# Slater–Koster two-centre angular factors

## Statement

Atom A lies at the origin and atom B at $\mathbf R=R\mathbf n$. The unit vector $\mathbf n=(n_x,n_y,n_z)$ points from A to B and has polar angles $\theta,\varphi$. With $\boldsymbol\rho=\mathbf r-\mathbf R$, the orbitals are

$$\langle\mathbf r|A,lm\rangle=u_A(r)Y_{lm}(\hat{\mathbf r}),\qquad\langle\mathbf r|\mathbf R,l'm'\rangle=u_B(\rho)Y_{l'm'}(\hat{\boldsymbol\rho}).$$

The radial functions are real and independent of $m,m'$. The harmonics have Condon–Shortley phases and refer to parallel axes. Spin is left out. The two-centre Hamiltonian contains the real spherical potentials of the two atoms:

$$H(\mathbf R)=-\frac{\hbar^2}{2m_e}\nabla^2+v_A(r)+v_B(\rho).\tag{1}$$

Rotations are active, and angular momenta are in units of $\hbar$. The operator $U=e^{-i\varphi\hat L_z}e^{-i\theta\hat L_y}$ represents the rotation $\mathcal R$ that turns $\hat{\mathbf z}$ into $\mathbf n$. Its matrices are $D^l_{m\mu}=\langle lm|U|l\mu\rangle$.

**General form.** With $l_<=\min(l,l')$,

$$E_{lm,l'm'}(\mathbf R)\equiv\langle A,lm|H(\mathbf R)|\mathbf R,l'm'\rangle=\sum_{\mu=-l_<}^{l_<}D^l_{m\mu}\,D^{l'*}_{m'\mu}\,V_{ll'|\mu|}(R).\tag{2}$$

The bond integrals $V_{ll'|\mu|}(R)=E_{l\mu,l'\mu}(R\hat{\mathbf z})$ are real. The values $l=0,1,2$ are labelled $s,p,d$, and $|\mu|=0,1,2$ are labelled $\sigma,\pi,\delta$.

**Cartesian form.** The real $s$, $p$ and $d$ orbitals have the angular parts

$$\frac1{\sqrt{4\pi}},\qquad\sqrt{\frac3{4\pi}}\;\mathbf e_\alpha\cdot\hat{\mathbf r},\qquad\sqrt{\frac{15}{8\pi}}\;\hat{\mathbf r}\cdot Q_\alpha\hat{\mathbf r}.$$

Here $\mathbf e_\alpha$ is a Cartesian unit vector. The symmetric traceless matrices $Q_\alpha$ are defined by $\mathbf r\cdot Q_\alpha\mathbf r=\sqrt2\,xy$, $\sqrt2\,yz$, $\sqrt2\,zx$, $(x^2-y^2)/\sqrt2$ and $(3z^2-r^2)/\sqrt6$, the last labelled $z^2$. Assign to each orbital an axial component $c_\alpha$ and a transverse vector $\mathbf t_\alpha$:

| Shell | $c_\alpha$ | $\mathbf t_\alpha$ |
|---|---|---|
| $s$ | $1$ | $0$ |
| $p$ | $n_\alpha$ | $\mathbf e_\alpha-n_\alpha\mathbf n$ |
| $d$ | $\sqrt{3/2}\;\mathbf n\cdot Q_\alpha\mathbf n$ | $\sqrt2\,[Q_\alpha\mathbf n-(\mathbf n\cdot Q_\alpha\mathbf n)\mathbf n]$ |

For orbital $\alpha$ on A and orbital $\beta$ on B,

$$E_{\alpha,\beta}=c_\alpha c_\beta V_{ll'\sigma}+\mathbf t_\alpha\cdot\mathbf t_\beta\,V_{ll'\pi}+(\delta_{\alpha\beta}-c_\alpha c_\beta-\mathbf t_\alpha\cdot\mathbf t_\beta)V_{dd\delta},\tag{3}$$

where the last term is omitted unless both orbitals are $d$ orbitals. In particular:

| Element | Value |
|---|---|
| $E_{s,x}$ | $n_xV_{sp\sigma}$ |
| $E_{x,x}$ | $n_x^2V_{pp\sigma}+(1-n_x^2)V_{pp\pi}$ |
| $E_{x,y}$ | $n_xn_y(V_{pp\sigma}-V_{pp\pi})$ |
| $E_{s,xy}$ | $\sqrt3\,n_xn_yV_{sd\sigma}$ |
| $E_{x,xy}$ | $\sqrt3\,n_x^2n_yV_{pd\sigma}+n_y(1-2n_x^2)V_{pd\pi}$ |
| $E_{xy,xy}$ | $3n_x^2n_y^2V_{dd\sigma}+(n_x^2+n_y^2-4n_x^2n_y^2)V_{dd\pi}+(n_z^2+n_x^2n_y^2)V_{dd\delta}$ |
| $E_{xy,yz}$ | $n_xn_z[3n_y^2V_{dd\sigma}+(1-4n_y^2)V_{dd\pi}+(n_y^2-1)V_{dd\delta}]$ |
| $E_{z^2,z^2}$ | $\tfrac14(3n_z^2-1)^2V_{dd\sigma}+3n_z^2(1-n_z^2)V_{dd\pi}+\tfrac34(1-n_z^2)^2V_{dd\delta}$ |

## First derivation: rotation to the bond axis

**Rotating the pair.** The operator $U$ acts as $(Uf)(\mathbf r)=f(\mathcal R^{-1}\mathbf r)$. Since $\mathcal R^{-1}\mathbf r-R\hat{\mathbf z}=\mathcal R^{-1}(\mathbf r-\mathbf R)$, it carries an orbital centred at $R\hat{\mathbf z}$ to $\mathbf R$ and rotates it about its new centre:

$$U|A,l\mu\rangle=\sum_mD^l_{m\mu}|A,lm\rangle,\qquad U|R\hat{\mathbf z},l'\mu'\rangle=\sum_{m'}D^{l'}_{m'\mu'}|\mathbf R,l'm'\rangle.$$

The matrices are unitary, so the inverse relations are

$$|A,lm\rangle=\sum_\mu D^{l*}_{m\mu}U|A,l\mu\rangle,\qquad|\mathbf R,l'm'\rangle=\sum_{\mu'}D^{l'*}_{m'\mu'}U|R\hat{\mathbf z},l'\mu'\rangle.$$

Rotations preserve the Laplacian and all distances, so $U^\dagger H(\mathbf R)U=H(R\hat{\mathbf z})$. Therefore

$$E_{lm,l'm'}(\mathbf R)=\sum_{\mu\mu'}D^l_{m\mu}D^{l'*}_{m'\mu'}\,E_{l\mu,l'\mu'}(R\hat{\mathbf z}).\tag{4}$$

**Symmetry about the bond.** With both centres on the $z$ axis, the orbitals are eigenfunctions of the same $\hat L_z$, which commutes with $H(R\hat{\mathbf z})$. The matrix element of the commutator gives $(\mu-\mu')E_{l\mu,l'\mu'}=0$. The surviving terms have $\mu=\mu'$ and hence $|\mu|\le l_<$.

The reflection $y\to-y$ leaves $H(R\hat{\mathbf z})$ unchanged and sends $Y_{l\mu}$ to $(-1)^\mu Y_{l,-\mu}$ on each atom. The two signs cancel, so the elements for $\mu$ and $-\mu$ are equal. Complex conjugation acts on the harmonics in the same way and leaves $H$ unchanged, so these elements are also complex conjugates of each other, and thus real. Equation (4) becomes (2).

**Real orbitals.** Because the elements for $\pm\mu$ are equal, each pair of bond-frame orbitals may be replaced by its real cosine and sine combinations. Equation (2) then prescribes expanding both orbitals in real bond-frame orbitals, multiplying like components, and weighting each product with its bond integral.

Let the bond frame be $(\mathbf f_1,\mathbf f_2,\mathbf n)=\mathcal R(\hat{\mathbf x},\hat{\mathbf y},\hat{\mathbf z})$. An $s$ orbital has $\sigma$ component 1. A $p$ orbital has $\sigma$ component $\mathbf n\cdot\mathbf e_\alpha$ and $\pi$ components $\mathbf f_i\cdot\mathbf e_\alpha$. For $d$ orbitals, the integral

$$\oint\hat r_i\hat r_j\hat r_p\hat r_q\,d\Omega=\frac{4\pi}{15}(\delta_{ij}\delta_{pq}+\delta_{ip}\delta_{jq}+\delta_{iq}\delta_{jp})$$

shows that two angular parts have the scalar product $\operatorname{tr}(QQ')$. The bond-frame matrices are $(3\mathbf n\mathbf n^{\mathsf T}-1)/\sqrt6$ for $\sigma$ and $(\mathbf n\mathbf f_i^{\mathsf T}+\mathbf f_i\mathbf n^{\mathsf T})/\sqrt2$ for $\pi$. Their traces with $Q_\alpha$ are $\sqrt{3/2}\,\mathbf n\cdot Q_\alpha\mathbf n$ and $\sqrt2\,\mathbf f_i\cdot Q_\alpha\mathbf n$.

In all three shells the $\sigma$ component is thus $c_\alpha$ and the $\pi$ components are $\mathbf f_i\cdot\mathbf t_\alpha$. As $\mathbf t_\alpha$ is perpendicular to $\mathbf n$, the $\pi$ products sum to $\mathbf t_\alpha\cdot\mathbf t_\beta$. The five bond-frame $d$ orbitals are a complete basis of their shell, so the $\sigma$, $\pi$ and $\delta$ weights add up to $\delta_{\alpha\beta}$. This proves the Cartesian form. The listed elements follow from the $s$ and $p$ components together with

$$c_{xy}=\sqrt3\,n_xn_y,\qquad\mathbf t_{xy}=(n_y,n_x,0)-2n_xn_y\mathbf n,$$

their cyclic permutations, and

$$c_{z^2}=\tfrac12(3n_z^2-1),\qquad\mathbf t_{z^2}=\sqrt3\,n_z(\mathbf e_z-n_z\mathbf n).$$

The plot below shows the weights of the three bond integrals in $E_{z^2,z^2}$ against the polar angle $\theta$ of the bond; they do not depend on $\varphi$ and add up to 1 at every angle. A bond along $z$ is purely $\sigma$, while a bond in the $xy$ plane has the weights $1/4$ for $\sigma$ and $3/4$ for $\delta$. At $\theta$ = 54.7°, where $n_z^2=1/3$ as along a cube diagonal, the bond lies on the nodal cone of the $z^2$ orbital and the $\sigma$ weight vanishes, leaving $2/3$ for $\pi$ and $1/3$ for $\delta$.

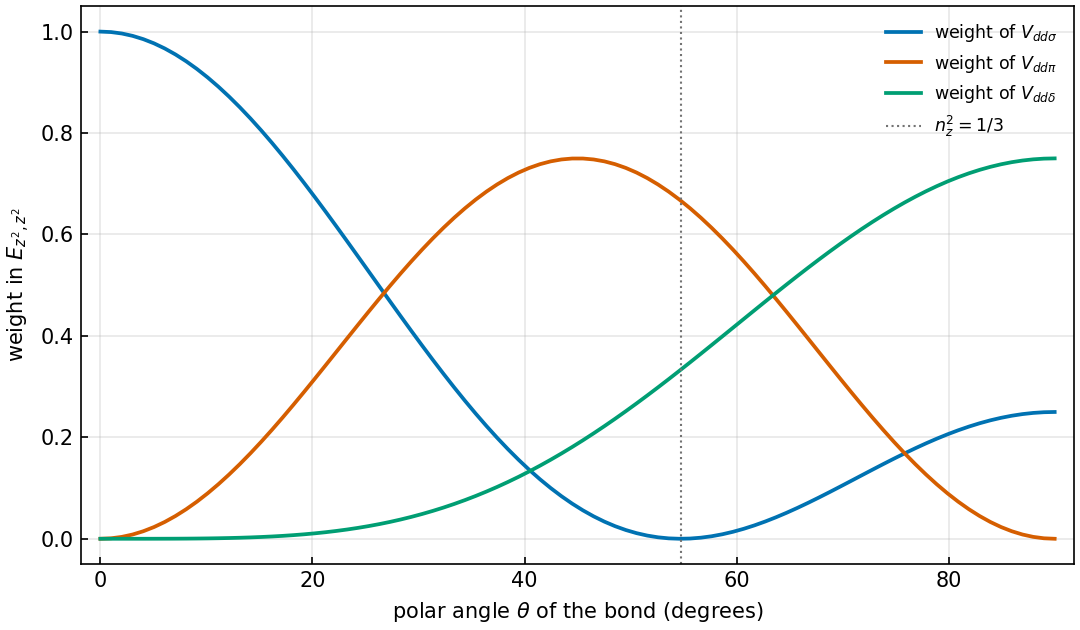

## Second derivation: multipole expansion in momentum space

**Fourier transforms.** Define $\tilde f(\mathbf k)=(2\pi)^{-3/2}\int e^{-i\mathbf k\cdot\mathbf r}f(\mathbf r)\,d^3r$. The plane-wave expansion in spherical Bessel functions is

$$e^{-i\mathbf k\cdot\mathbf r}=4\pi\sum_{LM}(-i)^Lj_L(kr)\,Y_{LM}(\hat{\mathbf k})\,Y^*_{LM}(\hat{\mathbf r}).\tag{5}$$

It gives the orbital on A the transform $(-i)^lg_A(k)Y_{lm}(\hat{\mathbf k})$, with

$$g_A(k)=\sqrt{2/\pi}\int_0^\infty r^2j_l(kr)\,u_A(r)\,dr.$$

The orbital on B has the transform $e^{-i\mathbf k\cdot\mathbf R}(-i)^{l'}g_B(k)Y_{l'm'}(\hat{\mathbf k})$, with $g_B$ formed from $j_{l'}$ and $u_B$.

Let $v_A$ act on the orbital of A and $v_B$ on that of B. Each potential changes the radial function and keeps the harmonic. Call $w_A,w_B$ the radial transforms of $v_Au_A$ and $v_Bu_B$. Parseval's theorem gives

$$E_{lm,l'm'}=i^{\,l-l'}\int G(k)\,Y^*_{lm}(\hat{\mathbf k})Y_{l'm'}(\hat{\mathbf k})\,e^{-i\mathbf k\cdot\mathbf R}\,d^3k,\tag{6}$$

$$G=\frac{\hbar^2k^2}{2m_e}g_Ag_B+w_Ag_B+g_Aw_B.$$

**Angular integration.** Insert (5) with $\mathbf r=\mathbf R$ and use Gaunt's integral, written with 3j symbols:

$$\oint Y^*_{lm}Y_{l'm'}Y_{LM}\,d\Omega=(-1)^m\sqrt{\frac{(2l+1)(2l'+1)(2L+1)}{4\pi}}\begin{pmatrix}l&l'&L\\0&0&0\end{pmatrix}\begin{pmatrix}l&l'&L\\-m&m'&M\end{pmatrix}.$$

It vanishes unless $M=m-m'$, $|l-l'|\le L\le l+l'$ and $l+l'+L$ is even. With $C_{LM}=\sqrt{4\pi/(2L+1)}\,Y_{LM}$, the result is the finite sum

$$E_{lm,l'm'}=(-1)^m\sum_LA_L\begin{pmatrix}l&l'&L\\-m&m'&M\end{pmatrix}C^*_{LM}(\mathbf n),\tag{7}$$

$$A_L=i^{\,l-l'-L}(2L+1)\sqrt{(2l+1)(2l'+1)}\begin{pmatrix}l&l'&L\\0&0&0\end{pmatrix}I_L,\qquad I_L=\int_0^\infty k^2G(k)\,j_L(kR)\,dk.$$

The power of $i$ is even, so $A_L$ is real. The parity of $C_{LM}$ gives $E(-\mathbf R)=(-1)^{l+l'}E(\mathbf R)$.

**Bond integrals.** For $\mathbf n=\hat{\mathbf z}$, $C_{LM}=\delta_{M0}$. Equation (7) is then diagonal in $m,m'$, with the elements

$$V_{ll'|\mu|}=(-1)^\mu\sum_LA_L\begin{pmatrix}l&l'&L\\-\mu&\mu&0\end{pmatrix}.\tag{8}$$

They are even in $\mu$, because reversing the lower row multiplies a 3j symbol by $(-1)^{l+l'+L}=1$. For two $d$ shells,

$$V_{dd\sigma}=I_0-\tfrac{10}7I_2+\tfrac{18}7I_4,\quad V_{dd\pi}=I_0-\tfrac57I_2-\tfrac{12}7I_4,\quad V_{dd\delta}=I_0+\tfrac{10}7I_2+\tfrac37I_4.$$

**Eliminating the radial integrals.** The orthogonality of the 3j symbols inverts (8):

$$A_L=(2L+1)\sum_\mu(-1)^\mu\begin{pmatrix}l&l'&L\\-\mu&\mu&0\end{pmatrix}V_{ll'|\mu|}.$$

For odd $l+l'+L$ both sides vanish, so $L$ may run over the whole range from $|l-l'|$ to $l+l'$. Substitution into (7) gives $V_{ll'|\mu|}$, for each $\mu$, the coefficient

$$(-1)^{m-\mu}\sum_L(2L+1)\begin{pmatrix}l&l'&L\\-m&m'&M\end{pmatrix}\begin{pmatrix}l&l'&L\\-\mu&\mu&0\end{pmatrix}C^*_{LM}(\mathbf n).$$

Since $C^*_{LM}(\mathbf n)=D^L_{M0}$, the sum over $L$ is the Clebsch–Gordan series of $D^{l*}_{-m,-\mu}D^{l'*}_{m'\mu}$. With $(-1)^{m-\mu}D^{l*}_{-m,-\mu}=D^l_{m\mu}$, the coefficient is $D^l_{m\mu}D^{l'*}_{m'\mu}$. This proves the general form.

**Direction cosines directly.** Equation (6) holds for real angular parts too. For two $p$ orbitals their product is $[\delta_{\alpha\beta}+(3\hat k_\alpha\hat k_\beta-\delta_{\alpha\beta})]/4\pi$, a sum of harmonics with $L=0$ and $L=2$. By (5),

$$E_{\alpha,\beta}=I_0\delta_{\alpha\beta}-I_2(3n_\alpha n_\beta-\delta_{\alpha\beta}).$$

This reproduces the listed $E_{x,x}$ and $E_{x,y}$, with $V_{pp\sigma}=I_0-2I_2$ and $V_{pp\pi}=I_0+I_2$.

## What each route assumes

Both routes use spinless orbitals, parallel axes and one radial function per shell.

**The rotation route** uses three properties of the operator in place of its explicit form:

- It rotates with the pair. This gives (4) and, for rotations about the bond, $\mu=\mu'$.
- It is invariant under reflection in a plane containing the bond. This makes the elements for $\pm\mu$ equal.
- It is real. Together with the reflection, this makes the bond integrals real.

Equation (2) therefore holds for any operator with these properties, including the unit operator, which gives overlaps, and a product $v_A(r)v_B(\rho)$. The bond integrals are left unevaluated.

**The momentum route** uses the additive form (1): each term is a function of $k$ or is spherical about one of the two centres. The orbitals, their gradients and their products with their own potentials must be square integrable, so that Parseval's theorem applies. Overlaps follow with $G=g_Ag_B$. Neither the orbitals nor the operator is rotated: the selection rule and the evenness in $\mu$ follow from the 3j symbols, and (8) evaluates the bond integrals through radial integrals.

The potential of a third atom off the bond axis lies outside the premises of both routes.

## Example: d levels of a body-centred cubic metal

Take a model contact metal with a bcc lattice of cube edge $a$, one $d$ shell per atom, orthonormal orbitals and zero on-site energy. Hopping connects each atom to eight neighbours at $(a/2)(\pm1,\pm1,\pm1)$, with integrals $V_\sigma,V_\pi,V_\delta$, and to six at distance $a$ along the cube axes, with primed integrals. The band energies are the eigenvalues of $\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}E_{\alpha,\beta}(\mathbf R)$.

At the point Γ, $\mathbf k=0$, the first neighbours all have the phase $\eta=1$. At the point H, $\mathbf k=(2\pi/a)(1,0,0)$, they have $\eta=-1$. The second neighbours have phase 1 at both points. The sum then has cubic symmetry, and by Schur's lemma it has one eigenvalue for the triplet $t_{2g}$ ($xy,yz,zx$) and one for the doublet $e_g$ ($x^2-y^2,z^2$).

For first neighbours $n_x^2=n_y^2=n_z^2=1/3$, so $E_{xy,xy}=\tfrac{1}{3}V_\sigma+\tfrac{2}{9}V_\pi+\tfrac{4}{9}V_\delta$ and $E_{z^2,z^2}=\tfrac{2}{3}V_\pi+\tfrac{1}{3}V_\delta$. The four second neighbours along $x$ and $y$ each give $V'_\pi$ and $\tfrac{1}{4}V'_\sigma+\tfrac{3}{4}V'_\delta$ for these elements. The two along $z$ each give $V'_\delta$ and $V'_\sigma$. Hence

$$\varepsilon(t_{2g})=8\eta\,(\tfrac{1}{3}V_\sigma+\tfrac{2}{9}V_\pi+\tfrac{4}{9}V_\delta)+4(V'_\pi+\tfrac{1}{2}V'_\delta),$$

$$\varepsilon(e_g)=8\eta\,(\tfrac{2}{3}V_\pi+\tfrac{1}{3}V_\delta)+3(V'_\sigma+V'_\delta).$$

Assume the model values $V_\sigma$ = −0.6 eV, $V_\pi$ = 0.4 eV and $V_\delta$ = −0.1 eV, and assume that each primed integral is 0.5 times the unprimed one.

| Point | $\varepsilon(t_{2g})$ in eV | $\varepsilon(e_g)$ in eV |
|---|---|---|
| Γ | -0.54 | 0.82 |
| H | 1.94 | -2.92 |

In this model the doublet lies 1.36 eV above the triplet at Γ and 4.86 eV below it at H.